Etch-time ramp and total time for a constant depth per cycle

I want every cycle of a time-multiplexed silicon etch to deepen a via by the same pitch p. In the model below, the polymer on the via floor clears more slowly as the via deepens, and the silicon under it etches more slowly too. The etch step therefore has to lengthen with depth. I derive the required etch time t_e(z), add up the cycles to get the total time T for a depth H, and bound the error made when the number of cycles is treated as large and continuous.

1. Premises and conventions

Depth z is measured downward from the original silicon surface to the via floor. The mask thickness is not counted in z. The aspect ratio is z/w, where w is the via width.

(a) Geometry. The floor is flat, and the scalloped wall is replaced by a straight one, so w is the same at every depth. The sidewall polymer is taken to last through each etch step.

(b) Cycle. Each cycle is a deposition step of fixed duration t_d followed by an etch step of duration t_e. There is no dead time between steps. The first cycle starts with deposition on a bare floor at z = 0.

(c) Deposition. Polymer grows on the floor at a rate D that is the same at every depth. Each deposition step therefore leaves a uniform layer of thickness D t_d.

(d) Clearing. During the etch step the floor polymer is removed at the rate

S(z) = S₀ / (1 + z/(w A_s)).

Silicon is not etched while polymer covers it. Because the layer is uniform, the whole floor opens at one moment.

(e) Silicon etching. Once the floor is open, it moves down at the rate

dz/dt = E(z) = E₀ / (1 + z/(w A_c)).

(f) Constants. The quantities D, t_d, S₀, E₀, A_s and A_c are positive and do not change during the run. Depth is the one variable that changes the rates.

I shorten the notation with two lengths:

L_s = w A_s,   L_c = w A_c.

Setting z = L_s gives S = S₀/2, and setting z = L_c gives E = E₀/2. So A_s and A_c are the aspect ratios at which the clearing rate and the silicon rate have fallen to half their surface values.

The reciprocals of the rates are what I need below, because times are thicknesses divided by rates:

1/S(z) = (1 + z/L_s)/S₀,   1/E(z) = (1 + z/L_c)/E₀.   (1)

Both are linear in z. This is what makes the sums elementary.

2. One cycle that starts at depth z

The etch step has two consecutive parts.

First part: clearing. The floor stays at z while polymer covers it, by premise (d). The rate S(z) is therefore constant during the clearing, and a layer of thickness D t_d takes the time

t_clear(z) = D t_d / S(z) = (D t_d/S₀)(1 + z/L_s).   (2)

Second part: silicon. The floor has to move from z to z + p. The rate changes on the way, so I separate the variables in premise (e), dt = dz′/E(z′), and integrate:

t_Si(z) = ∫ from z to z+p of dz′/E(z′)
        = (1/E₀) ∫ from z to z+p of (1 + z′/L_c) dz′
        = (1/E₀) { p + [(z + p)² − z²]/(2 L_c) }.

The difference of squares is 2zp + p², which gives

t_Si(z) = (p/E₀) [1 + (z + p/2)/L_c] = p / E(z + p/2).   (3)

The time for one pitch is thus the pitch divided by the rate at its middle. This holds without approximation in the model, because 1/E is linear and the average of a linear function over an interval is its value at the midpoint.

3. The ramp

The etch step must last for both parts. Adding (2) and (3):

t_e(z) = D t_d/S(z) + p/E(z + p/2).   (4)

If I read E at the start of the cycle instead, the formula becomes

t_e(z) ≈ D t_d/S(z) + p/E(z).   (5)

The difference between (4) and (5) follows from (1):

p/E(z + p/2) − p/E(z) = p²/(2 E₀ L_c).

It does not depend on z. Relative to the silicon time p/E(z) it equals p/[2(L_c + z)], which is largest at z = 0, where it is p/(2 L_c). Form (5) is therefore the leading form for p ≪ 2 L_c, and (4) is the form I use for a cycle-by-cycle schedule.

For a schedule I number the cycles n = 0, 1, 2, … . With a constant pitch, cycle n starts at z_n = n p. Putting this into (4) and collecting the terms with n:

t_e,n = t_e,0 + n r,   (6)

t_e,0 = D t_d/S₀ + (p/E₀)[1 + p/(2 L_c)],

r = p [ D t_d/(S₀ L_s) + p/(E₀ L_c) ].

The etch time grows by the same increment r from each cycle to the next. The first term of r pays for slower clearing and the second for slower silicon etching. The second carries an additional factor p, because the silicon removed per cycle is itself p, while the polymer thickness D t_d is independent of p.

4. Total time, cycle by cycle

The target depth H need not be a whole multiple of p. Let N be H/p rounded up to the next whole number, or H/p itself if that is whole. I run N − 1 cycles of full pitch and let the last cycle stop at H. The last cycle starts at z_(N−1) = (N − 1)p and removes the remainder

H − (N − 1)p,

which is greater than zero and at most p.

I add up the three uses of time separately.

Deposition. There are N deposition steps, so

T_dep = N t_d.   (7)

Clearing. Every cycle, including the last, has to clear a full polymer layer at its own starting depth. From (2) with z_n = n p:

T_clear = Σ over n from 0 to N−1 of (D t_d/S₀)(1 + n p/L_s).

The sum of the integers from 0 to N − 1 is N(N − 1)/2, hence

T_clear = N (D t_d/S₀) [1 + (N − 1)p/(2 L_s)].   (8)

Silicon. The silicon parts of successive cycles cover adjoining depth intervals, which together fill the range from 0 to H. Their integrals join into one:

T_Si = ∫ from 0 to H of dz/E(z) = (H/E₀)[1 + H/(2 L_c)].   (9)

The pitch has dropped out of (9). The silicon time depends on how deep I go, and not on how I divide the depth into cycles.

The total in the model is

T_N = N t_d + N (D t_d/S₀)[1 + (N − 1)p/(2 L_s)] + (H/E₀)[1 + H/(2 L_c)].   (10)

5. The form for many cycles

When N is large, I replace N by H/p and (N − 1)p by H in (10). In the silicon term I write H/E₀ as (H/p)(p/E₀), so that all three terms share the factor H/p. Restoring L_s = w A_s and L_c = w A_c:

T = (H/p) { t_d + (D t_d/S₀)[1 + H/(2 w A_s)] + (p/E₀)[1 + H/(2 w A_c)] }.   (11)

This is the result I was after. I can reach it by a second route, which explains the factor 1/2. A cycle starting at z lasts t_d + t_e(z) and gains the depth p, so in the continuous description

dT/dz = [t_d + t_e(z)]/p,   (12)

with t_e from (5). The right-hand side is linear in z. Its average over the range from 0 to H is its value at z = H/2. Multiplying that average by H gives (11). So the total time equals the number of cycles H/p times the duration of a cycle at half the final depth.

6. How far (11) can be from (10)

The silicon terms of (10) and (11) are identical. The difference comes from deposition and clearing. I write

g = t_d (1 + D/S₀),   k = D t_d/(S₀ L_s).

Here g is the deposition plus clearing time of a cycle at z = 0, and k is the growth of that time per unit depth. Deposition and clearing together take

in (10):  P_N = g N + k p N(N − 1)/2,
in (11):  P = (H/p)(g + k H/2).

Rounding up means N = H/p + θ with 0 ≤ θ < 1. Then

N(N − 1) = (H/p)² + (2θ − 1)(H/p) − θ(1 − θ),

and the difference Δ = P_N − P = T_N − T becomes

Δ = g θ + (k/2)[(2θ − 1)H − θ(1 − θ)p].   (13)

To bound it, I look at its slope in θ:

dΔ/dθ = g + k H − (k p/2)(1 − 2θ).

For 0 ≤ θ ≤ 1 the last term is at most k p/2 in size. For H ≥ p the slope is therefore positive, and Δ lies between its values at the two ends:

−k H/2 ≤ Δ < g + k H/2.

The lower end is smaller in size than the upper one, since g is positive. So |Δ| < g + k H/2, and this bound is P divided by H/p. Because P is a part of T,

|T_N − T| / T < p/H.   (14)

The relative error of the many-cycle form is smaller than one over H/p. This gives the words "many cycles" a definite meaning: H/p ≫ 1.

Two cases of (13) help me to read it. If H is a whole multiple of p, then θ = 0 and Δ = −k H/2. Formula (11) is then slightly too long, because it clears each layer as if at mid-pitch, whereas the clearing takes place at the start of the pitch. If H/p is not whole, the term g θ adds the part of a deposition and clearing that the fractional cycle count leaves out.

7. What the result says about the recipe

Pitch. I group (11) by its dependence on p:

T = (H/p) t_d { 1 + (D/S₀)[1 + H/(2 L_s)] } + (H/E₀)[1 + H/(2 L_c)].

At fixed t_d, halving the pitch doubles the first term and leaves the second unchanged. The price of smaller scallop spacing is paid entirely in deposition and clearing.

Depth. Write (12) as dT/dz = a + b z, with

a = (t_d/p)(1 + D/S₀) + 1/E₀,
b = D t_d/(p S₀ L_s) + 1/(E₀ L_c).

Then the time to reach depth z is a z + b z²/2. Both coefficients are positive, so doubling the depth more than doubles the time.

Ramp against elapsed time. A controller may take elapsed time t as its variable instead of the cycle number. I solve t = a z + b z²/2 for the root that starts at z = 0:

z(t) = [−a + √(a² + 2 b t)]/b.   (15)

From this a + b z = √(a² + 2 b t). By (12) the cycle duration is p(a + b z), and subtracting the deposition step leaves

t_e(t) = p √(a² + 2 b t) − t_d.   (16)

The ramp that is a straight line in cycle number is a square-root curve in elapsed time. Its slope, p b/√(a² + 2 b t), falls as the run proceeds. The reason is that later cycles last longer, so the same increment r is spread over more time.

8. Comparison with a fixed etch time

To see what the ramp corrects, I hold t_e at one value and ask how far a cycle starting from a clean floor at depth z advances. The time left for silicon is

τ = t_e − D t_d/S(z).

If τ is positive, the advance δ follows from the integral in section 2 with δ in place of p:

(1/E₀)[δ + (2 z δ + δ²)/(2 L_c)] = τ.

Multiplying by E₀ L_c gives the quadratic

δ²/2 + (L_c + z) δ − L_c E₀ τ = 0,

whose positive root is

δ = √[(L_c + z)² + 2 L_c E₀ τ] − (L_c + z).   (17)

As z grows, τ shrinks and the silicon rate falls, so δ decreases for both reasons.

The silicon time τ reaches zero at the depth

z_stop = L_s [S₀ t_e/(D t_d) − 1].   (18)

A cycle that starts at or below this depth spends its whole etch step on polymer and removes no silicon. With the ramp (4) there is no such depth in the model, because the time left after clearing is p/E(z + p/2), which is positive for every z.

9. Numerical illustration

I take a via of width w = 5 µm, a target depth H = 50 µm and a pitch p = 0.3 µm. The final aspect ratio is 10.

The process parameters are assumed values for a model etch, so the times below belong to this model:

assumed deposition time          t_d = 2 s
assumed polymer growth rate      D = 10 nm/s
assumed surface clearing rate    S₀ = 20 nm/s
assumed surface silicon rate     E₀ = 100 nm/s
assumed half-rate aspect ratio for clearing   A_s = 20
assumed half-rate aspect ratio for silicon    A_c = 10

The half-rate depths are L_s = 100 µm and L_c = 50 µm. Each deposition leaves 20 nm of polymer on the floor.

Number of cycles. H/p = 166.67 is not whole, so N = 167. The last cycle removes the remaining 0.200 µm.

Ramp. From (6), the first etch step lasts 4.01 s, and each later one is longer by r = 21 ms. The last cycle of full pitch has the index n = 165 and an etch step of 7.47 s. The final, shortened cycle needs 5.49 s: a full clearing followed by the remaining silicon.

Total time from the many-cycle form (11). The three terms in the braces are

deposition   2 s
clearing     1.25 s
silicon      4.50 s

Their sum times H/p gives T = 1291.7 s, or 21.5 minutes.

Total time cycle by cycle, from (7) to (10):

deposition   334.0 s
clearing     208.6 s
silicon      750.0 s
total        1292.6 s

The two totals differ by 0.92 s. As a fraction of T this is 0.071 %, inside the bound p/H = 0.60 % from (14).

The total-time curves bend upward with target depth, and a smaller pitch lifts them further above the silicon time, which is the same for every pitch. They show T from (11) against H for three pitches, with w = 5 µm and the process parameters listed above held fixed.

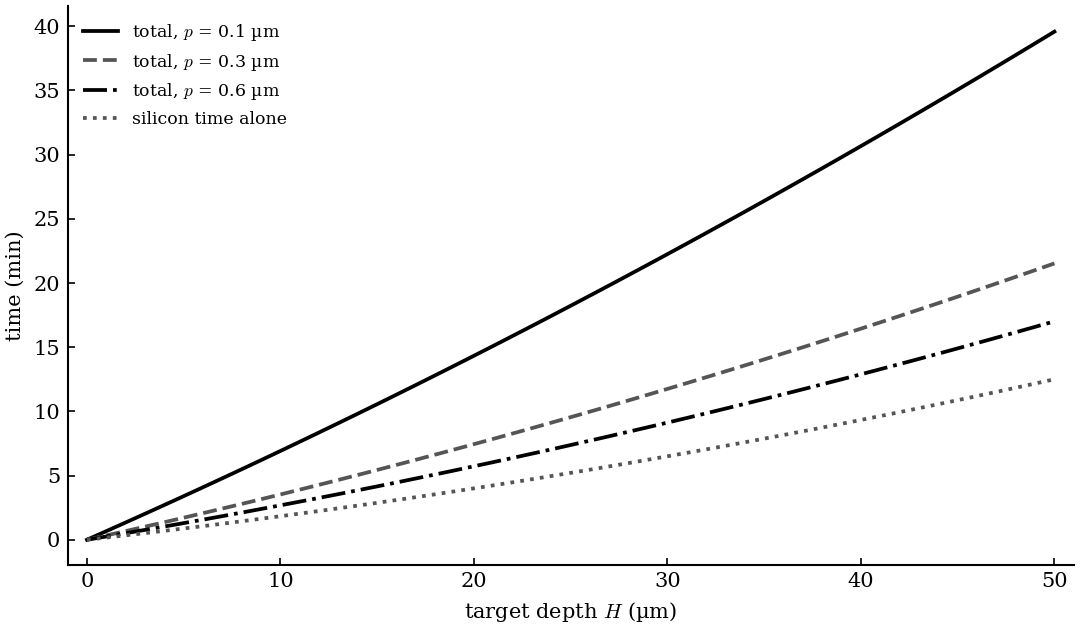

Fixed etch time for comparison. If I kept the etch step at its first value of 4.01 s, a cycle starting at 50 µm would advance by 0.125 µm according to (17), instead of 0.3 µm. The stopping depth (18) would be 301 µm, which lies below the target depth. In this model the fixed recipe would still be etching silicon at 50 µm, but with a reduced pitch. The ramp keeps the pitch at 0.3 µm down to the last full cycle, and the whole via takes 21.5 minutes.